# Why does acid leaking from a first resist pattern advance as $\sqrt{2DAt/Q}$, and what does doubling the quencher buy?

## Question

I am modelling a double-exposure sequence in which a second resist is coated against the wall of a first pattern. During the bake, acid leaks out of that wall and neutralises the quencher in the second resist. I hold the acid concentration at the wall at $A$, let the acid diffuse with coefficient $D$, and give the second resist an immobile quencher of concentration $Q$.

My model resist has the assumed values $D$ = 10 nm²/s, $A$ = 0.02 nm⁻³ and $Q$ = 0.2 nm⁻³. The bake lasts 60 s, and I want the quencher to survive beyond a depth of $d$ = 10 nm. The formula I have for the depth of the intermixing front, for $Q\gg A$, is

$$L=\sqrt{\frac{2DAt}{Q}}.$$

It gives 11.0 nm, whereas the diffusion length $\sqrt{2Dt}$ is 34.6 nm. Why should a species that does not move change the distance the acid covers? Is there a model small enough to solve by hand that produces this formula, factor of two included? And if I double the quencher loading, does the depth halve?

## Answer

For $Q\gg A$, doubling the quencher divides the depth by $\sqrt2$ and doubles the time needed to reach a given depth. The front cannot pass a layer until enough acid has arrived to neutralise it, and that acid has to cross all the layers already cleared. A model with two cells shows this in closed form. I will solve it first, then extend it to any number of cells and compare it with the continuous problem.

### Premises

1. The second resist fills the half-space $x>0$, and the wall is the plane $x=0$. Concentrations are numbers of molecules per volume and depend on $x$ and $t$.
2. At $t=0$ the second resist contains no acid and a uniform quencher concentration $Q$. From then on the wall holds the acid concentration at $A$.
3. The acid obeys Fick's law with a constant $D$. The quencher does not move.
4. One acid molecule removes one quencher molecule, instantly and irreversibly. The second resist has no other source or sink of acid.

Write $c$ for the free acid and $q$ for the remaining quencher. By premise 4 they cannot both be positive at the same place, so the region that has lost its quencher ends at a sharp boundary. That boundary is the front, and $L$ is its distance from the wall. Its sharpness comes from the instant reaction and puts no condition on the ratio

$$\varepsilon=\frac{A}{Q},$$

which I leave arbitrary for now. For comparison, write your formula in two ways, as a depth at a given time and as a time to reach a given depth:

$$L_0(t)=\sqrt{\frac{2DAt}{Q}},\qquad t_0(L)=\frac{QL^2}{2DA}. \tag{1}$$

### The cell model

Cut the resist into cells of width $a$. Cell $j=1,2,\dots$ covers $(j-1)a<x<ja$ and is represented by a node at its centre,

$$x_j=\left(j-\tfrac12\right)a.$$

The wall is node 0, with $x_0=0$ and $c_0=A$. The link from the wall to the first node therefore has length $a/2$, and every later link has length $a$. Fick's law gives the flux into cell $j$ from its left, counted positive away from the wall:

$$J_j=D\,\frac{c_{j-1}-c_j}{x_j-x_{j-1}}. \tag{2}$$

Neutralisation lowers $c_j$ and $q_j$ by equal amounts. It leaves unchanged the combination

$$m_j=c_j+Q-q_j,$$

which counts the acid in the cell, whether free or already spent. This quantity changes through the fluxes:

$$a\,\frac{dm_j}{dt}=J_j-J_{j+1}. \tag{3}$$

As long as $m_j<Q$, the cell still has quencher and $c_j=0$. Once $m_j$ has reached $Q$, the quencher is gone and $c_j=m_j-Q$.

A cell that still has quencher holds no free acid, so by (2) it passes nothing to the next cell. The cells are therefore cleared one after another. Call the interval in which cell $n$ is losing its quencher stage $n$, and let it end at the time $t_n$, when the cleared depth is $L=na$. The rate that goes with one full link is

$$w=\frac{D}{a^2}.$$

### Two cells in closed form

**Stage 1.** Here $c_1=0$, and the flux from the wall is constant, $J_1=2DA/a$. The first cell contains $Qa$ quencher molecules per unit area of wall, so it is cleared at

$$t_1=\frac{Qa}{J_1}=\frac{Qa^2}{2DA}=\frac{1}{2w\varepsilon}. \tag{4}$$

This equals $t_0(a)$ for every $\varepsilon$. The factor of two appears because the quencher in a layer of thickness $a$ lies at a mean distance $a/2$ from the wall. One cell gives one depth and one time, so it takes a second cell to show how the depth grows.

**Stage 2.** Now cell 1 can hold free acid, while $c_2=0$. With $\tau=t-t_1$, equations (2) and (3) give

$$\frac{dc_1}{d\tau}=2w(A-c_1)-wc_1,\qquad c_1(0)=0,$$

whose solution is

$$c_1=\frac{2}{3}A\left(1-e^{-3w\tau}\right). \tag{5}$$

The limiting value $\frac{2}{3}A$ is the height, at $x_1=a/2$, of the straight line that falls from $A$ at the wall to zero at $x_2=3a/2$.

The second cell collects acid at the rate $dm_2/d\tau=wc_1$. Integrating (5), with $u=3w\tau$,

$$m_2=\frac{2}{9}A\left(u-1+e^{-u}\right).$$

The stage ends when $m_2=Q$, that is, when

$$u+e^{-u}=b,\qquad b=1+\frac{9}{2\varepsilon}. \tag{6}$$

For $u>0$ the left side rises from 1 without bound, so there is one positive root. To find it, write (6) as $u-b=-e^{-u}$ and multiply by $e^{u-b}$:

$$(u-b)\,e^{u-b}=-e^{-b}.$$

The Lambert function is defined by $W(y)e^{W(y)}=y$. Since $u-b=-e^{-u}$ lies between $-1$ and $0$, we need its principal branch $W_0$:

$$u=b+W,\qquad W\equiv W_0\!\left(-e^{-b}\right),\qquad -1<W<0.$$

Adding the duration $u/(3w)$ of this stage to (4) gives

$$t_2=\frac1w\left[\frac{2}{\varepsilon}+\frac{1+W}{3}\right].$$

The first term is $t_0(2a)=2/(w\varepsilon)$, so the result of the two-cell model is

$$\boxed{\;\frac{t_1}{t_0(a)}=1,\qquad \frac{t_2}{t_0(2a)}=1+\frac{\varepsilon}{6}\,(1+W).\;} \tag{7}$$

The excess in the second ratio lies between $0$ and $\varepsilon/6$. In the limit $\varepsilon\to0$ both clearing times obey (1), and $t_2/t_1\to4$: twice the depth takes four times as long.

The role of $Q\gg A$ can be read from the two time scales. By (5), the free acid settles in a time $1/(3w)$. Since $u>9/(2\varepsilon)$, the stage lasts more than $9/(2\varepsilon)$ of these settling times. For small $\varepsilon$ the flux thus spends nearly the whole stage at its steady value $DA/x_2=2DA/(3a)$. This is one third of the flux in stage 1, because the path is three times as long. The second cell takes three times as long as the first, and $1+3=4$.

### Any number of cells

If the flux in stage $n$ had its steady value $DA/x_n$ throughout, that stage would last

$$\frac{Qa\,x_n}{DA}=(2n-1)\,t_1.$$

The first $N$ odd numbers add up to $N^2$, which would give $t_N=N^2t_1=t_0(Na)$. A sum rule tells us how far the true clearing time can lie from this value, without our solving for the transients.

Multiply (3) by $x_j$ and sum over the cells. In stage $n$ all fluxes beyond $J_n$ vanish, and summation by parts gives

$$\frac{d}{dt}\sum_{j=1}^{n}a\,x_jm_j=\sum_{j=1}^{n}(x_j-x_{j-1})\,J_j=D\,(c_0-c_n)=DA.$$

The link lengths cancel against those in (2), and the concentration differences telescope. The result is the same in every stage, and the sum starts from zero, so

$$\sum_j a\,x_j\,(Q-q_j)+M=DAt,\qquad M=\sum_j a\,x_jc_j. \tag{8}$$

In words, the first moment of all the acid that has entered, spent or free, grows at the constant rate $DA$. The part $M$ belongs to the free acid.

Suppose that cell $n$ has lost a fraction $f$ of its quencher, and define the cleared depth as $L=(n-1+f)a$. The first sum in (8) is then

$$Qa^2\left[\tfrac12(n-1)^2+\left(n-\tfrac12\right)f\right]=\frac Q2\left[L^2+a^2f(1-f)\right],$$

and (8) becomes

$$L_0(t)^2=L^2+a^2f(1-f)+\frac{2}{Q}M. \tag{9}$$

Two terms separate the cell model from your formula. The term $a^2f(1-f)$ comes from the finite cell width. It is at most $a^2/4$ and vanishes whenever a cell has just been cleared. The term $\frac{2}{Q}M$ comes from acid that has entered the resist but has not yet met any quencher.

To bound $M$, compare $c_j$ during stage $n$ with the straight line

$$s_j=A\left(1-\frac{x_j}{x_n}\right).$$

This line carries the same flux through every link up to node $n$, so it is a steady solution for the cleared cells. The differences $v_j=s_j-c_j$ obey the same linear hopping equations, with $v_0=v_n=0$. If one of them is zero while its neighbours are non-negative, its time derivative is non-negative. Differences that start non-negative therefore stay so. The same argument gives $c_j\ge0$.

In stage 1 we have $c_1=s_1=0$. Each time a new stage begins, $x_n$ increases and the line moves up, while the concentrations are continuous. By induction, $0\le c_j\le s_j$ in all stages. At the time $t_N$ this gives

$$0\le M\le Aa^2\sum_{j=1}^{N}\left(j-\tfrac12\right)\left(1-\frac{j-\frac12}{N-\frac12}\right)=Aa^2\,\frac{N(N-1)}{6}.$$

Insert this in (9), with $f=1$ and $L=Na$:

$$1\le\frac{t_N}{t_0(Na)}\le1+\frac{\varepsilon}{3}\left(1-\frac1N\right). \tag{10}$$

For $N=1$ the two bounds coincide and reproduce (4). For $N=2$ the upper bound is $1+\varepsilon/6$, which (7) approaches as $W\to0$. For every $N$, the clearing time tends to $t_0(Na)$ in ratio as $\varepsilon\to0$.

### The general statement

Without cells, the four premises give a Stefan problem. Behind the front the acid diffuses freely, and the flux that reaches the front pays for the quencher removed there:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}\quad(0<x<L),\qquad c(0,t)=A,\qquad c(L,t)=0,$$

$$Q\,\frac{dL}{dt}=-D\left.\frac{\partial c}{\partial x}\right|_{x=L},\qquad L(0)=0.$$

For any constant $\lambda>0$, the diffusion equation and both boundary values are satisfied by

$$c=A\left[1-\frac{\operatorname{erf}\left(x/2\sqrt{Dt}\right)}{\operatorname{erf}\lambda}\right],\qquad L=2\lambda\sqrt{Dt}. \tag{11}$$

In the front condition, the left side is then $Q\lambda\sqrt{D/t}$ and the right side is $A\sqrt{D/(\pi t)}\;e^{-\lambda^2}/\operatorname{erf}\lambda$. The time cancels, leaving

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon. \tag{12}$$

The left side rises from zero without bound, so each $\varepsilon$ has one root. The front advances as $\sqrt t$ at any loading, and the condition $Q\gg A$ serves to simplify the prefactor. With $z=2\lambda^2=L^2/(2Dt)$, the power series of (12) is

$$\varepsilon=z+\frac{z^2}{3}+\frac{z^3}{15}+\dots$$

The leading term, $z=\varepsilon$, is your formula. Since $t/t_0(L)=\varepsilon/z$, inverting the series gives

$$\frac{t}{t_0(L)}=1+\frac{\varepsilon}{3}-\frac{2\varepsilon^2}{45}+O(\varepsilon^3). \tag{13}$$

The sum rule carries over as well. Multiply the diffusion equation by $x$, integrate by parts from $0$ to $L$, and use the front condition. Integration over time then gives

$$\frac{QL^2}{2}+\int_0^Lx\,c\,dx=DAt.$$

The profile (11) is convex, so it lies below its chord $A(1-x/L)$. The integral is therefore between $0$ and $AL^2/6$, and

$$\boxed{\;\sqrt{\frac{2DAt}{Q+A/3}}\;\le\;L\;\le\;\sqrt{\frac{2DAt}{Q}}.\;} \tag{14}$$

Equivalently, $1\le t/t_0\le1+\varepsilon/3$, which is the limit of (10) for $N\to\infty$. The two-cell model has the same leading term as the continuum, and a correction of the same sign. Its first-order correction is $\varepsilon/6$ in place of $\varepsilon/3$, in accordance with the factor $1-1/N$ in (10).

This also answers why an immobile species sets the distance. The first moment $DAt$ is fixed by the wall concentration and the diffusion coefficient, whatever the loading. For $Q\gg A$ it is carried by spent acid at the density $Q$, so a shallow layer is enough to hold it. The depth is shorter than $\sqrt{2Dt}$ by the factor $\sqrt{A/Q}$.

### Your numbers

All of the following are results for your assumed model resist. Take two cells that together span the allowed depth, so that $a=d/2$ = 5.0 nm and $w$ = 0.40 s⁻¹. The original loading has $\varepsilon$ = 0.10. The doubled loading, 0.40 nm⁻³, has $\varepsilon$ = 0.050.

| Time in seconds | Original loading | Doubled loading |
|---|---|---|
| First cell cleared, (4) | 12.50 | 25.00 |
| Depth $d$ from your formula, (1) | 50.00 | 100.00 |
| Depth $d$ with two cells, (7) | 50.83 | 100.83 |
| Depth $d$ in the continuum, (11) and (12) | 51.65 | 101.66 |
| Upper bound $t_0(1+\varepsilon/3)$ | 51.67 | 101.67 |

Doubling the loading doubles $t_0$. The extra delay caused by the free acid is at most $t_0\varepsilon/3=d^2/(6D)$ = 1.67 s in the continuum, and at most $d^2/(12D)$ = 0.833 s with two cells. Neither bound contains $Q$.

The next table gives the ratio $t/t_0$, and includes a loading with $Q=A$ to show the effect of dropping the condition $Q\gg A$.

| $\varepsilon$ | Two cells, (7) | $1+\varepsilon/6$ | Continuum, (12) | $1+\varepsilon/3$ |
|---|---|---|---|---|
| 0.050 | 1.0083 | 1.0083 | 1.0166 | 1.0167 |
| 0.10 | 1.0167 | 1.0167 | 1.0329 | 1.0333 |
| 1 | 1.1660 | 1.1667 | 1.3005 | 1.3333 |

### What the doubled loading buys

At the end of the 60 s bake the front stands at the following depths.

| Depth in nm | Original loading | Doubled loading |
|---|---|---|
| Your formula, the upper bound in (14) | 10.954 | 7.746 |
| Continuum, (11) and (12) | 10.779 | 7.683 |
| Lower bound in (14) | 10.776 | 7.682 |

With the original loading the front passes your limit of 10 nm, and with the doubled loading it stays inside. The two-cell model reaches the same verdict, since its $t_2$ is shorter than the bake in the first case and longer in the second.

From (13), $L/L_0=1-\varepsilon/6+O(\varepsilon^2)$. With $\varepsilon$ referring to the original loading, the ratio of the two depths at equal times is therefore

$$\frac{L(2Q)}{L(Q)}=\frac{1}{\sqrt2}\left[1+\frac{\varepsilon}{12}+O(\varepsilon^2)\right].$$

The roots of (12) give 0.7128, against $1/\sqrt2$ = 0.7071. In the limit $Q\gg A$, halving the depth takes four times the quencher.

The shallower front also draws more acid from the first pattern, because the gradient at the wall is steeper. Integrating the wall flux of (11) over time gives the uptake per unit area,

$$U=\frac{2}{\operatorname{erf}\lambda}A\sqrt{\frac{Dt}{\pi}},$$

which tends to $QL_0=\sqrt{2DAQt}$ in ratio as $\varepsilon\to0$. It rises from 2.26 nm⁻² to 3.15 nm⁻² when the loading is doubled. Premise 2 requires the first pattern to supply this amount while its wall stays at the concentration $A$.

Finally, you can solve for the loading that just holds the front at the depth $d$ after a bake of length $t$. Put $\lambda=d/(2\sqrt{Dt})$ in (12) and read off $Q=A/\varepsilon$. For your values this is 0.2334 nm⁻³. By (14), under premises 1 to 4 and for any ratio $A/Q$, a sufficient condition is

$$Q\ge\frac{2DAt}{d^2},$$

which here asks for 0.240 nm⁻³, or 1.2 times your original loading.

Compared with your formula and with the lower bound in (14), the continuum depth lies between the two at every loading, as the plot shows for $D$ = 10 nm²/s, $A$ = 0.02 nm⁻³ and a bake of 60 s. Your formula overestimates the depth visibly when $Q$ is comparable to $A$, but the three curves merge for $Q\gg A$. The continuum curve crosses the allowed depth of 10 nm at $Q$ = 0.2334 nm⁻³, between your original and doubled loadings.

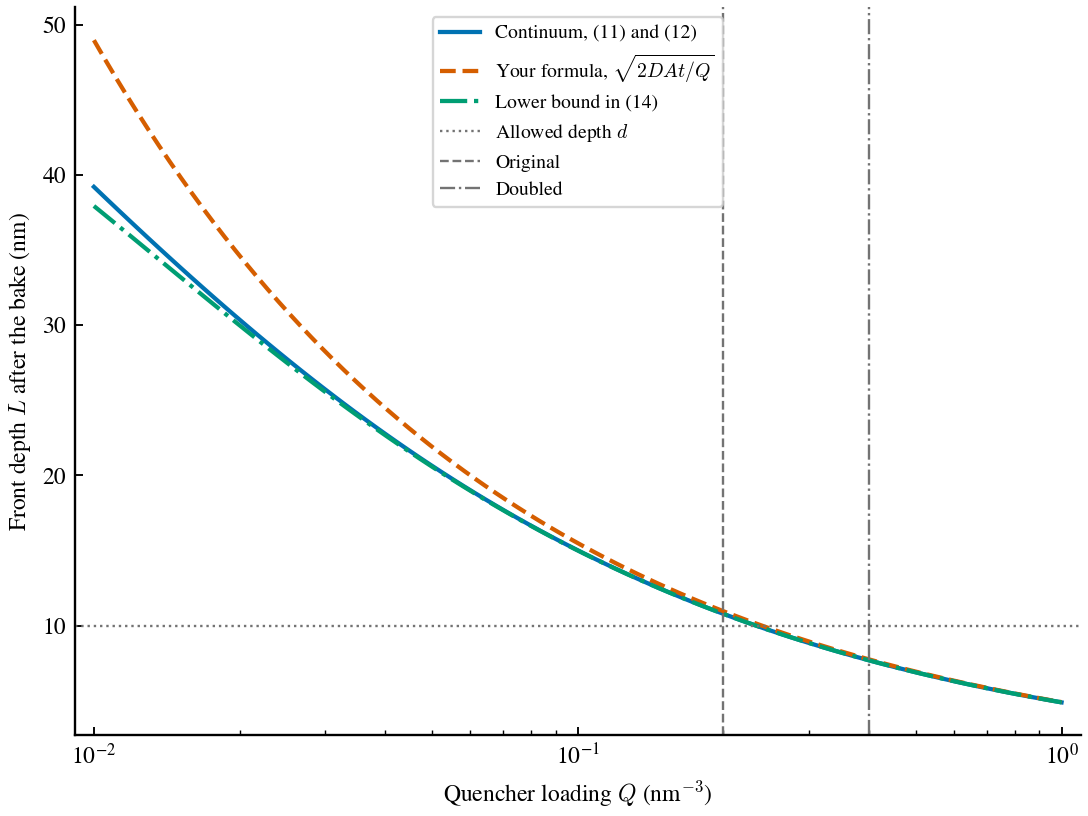

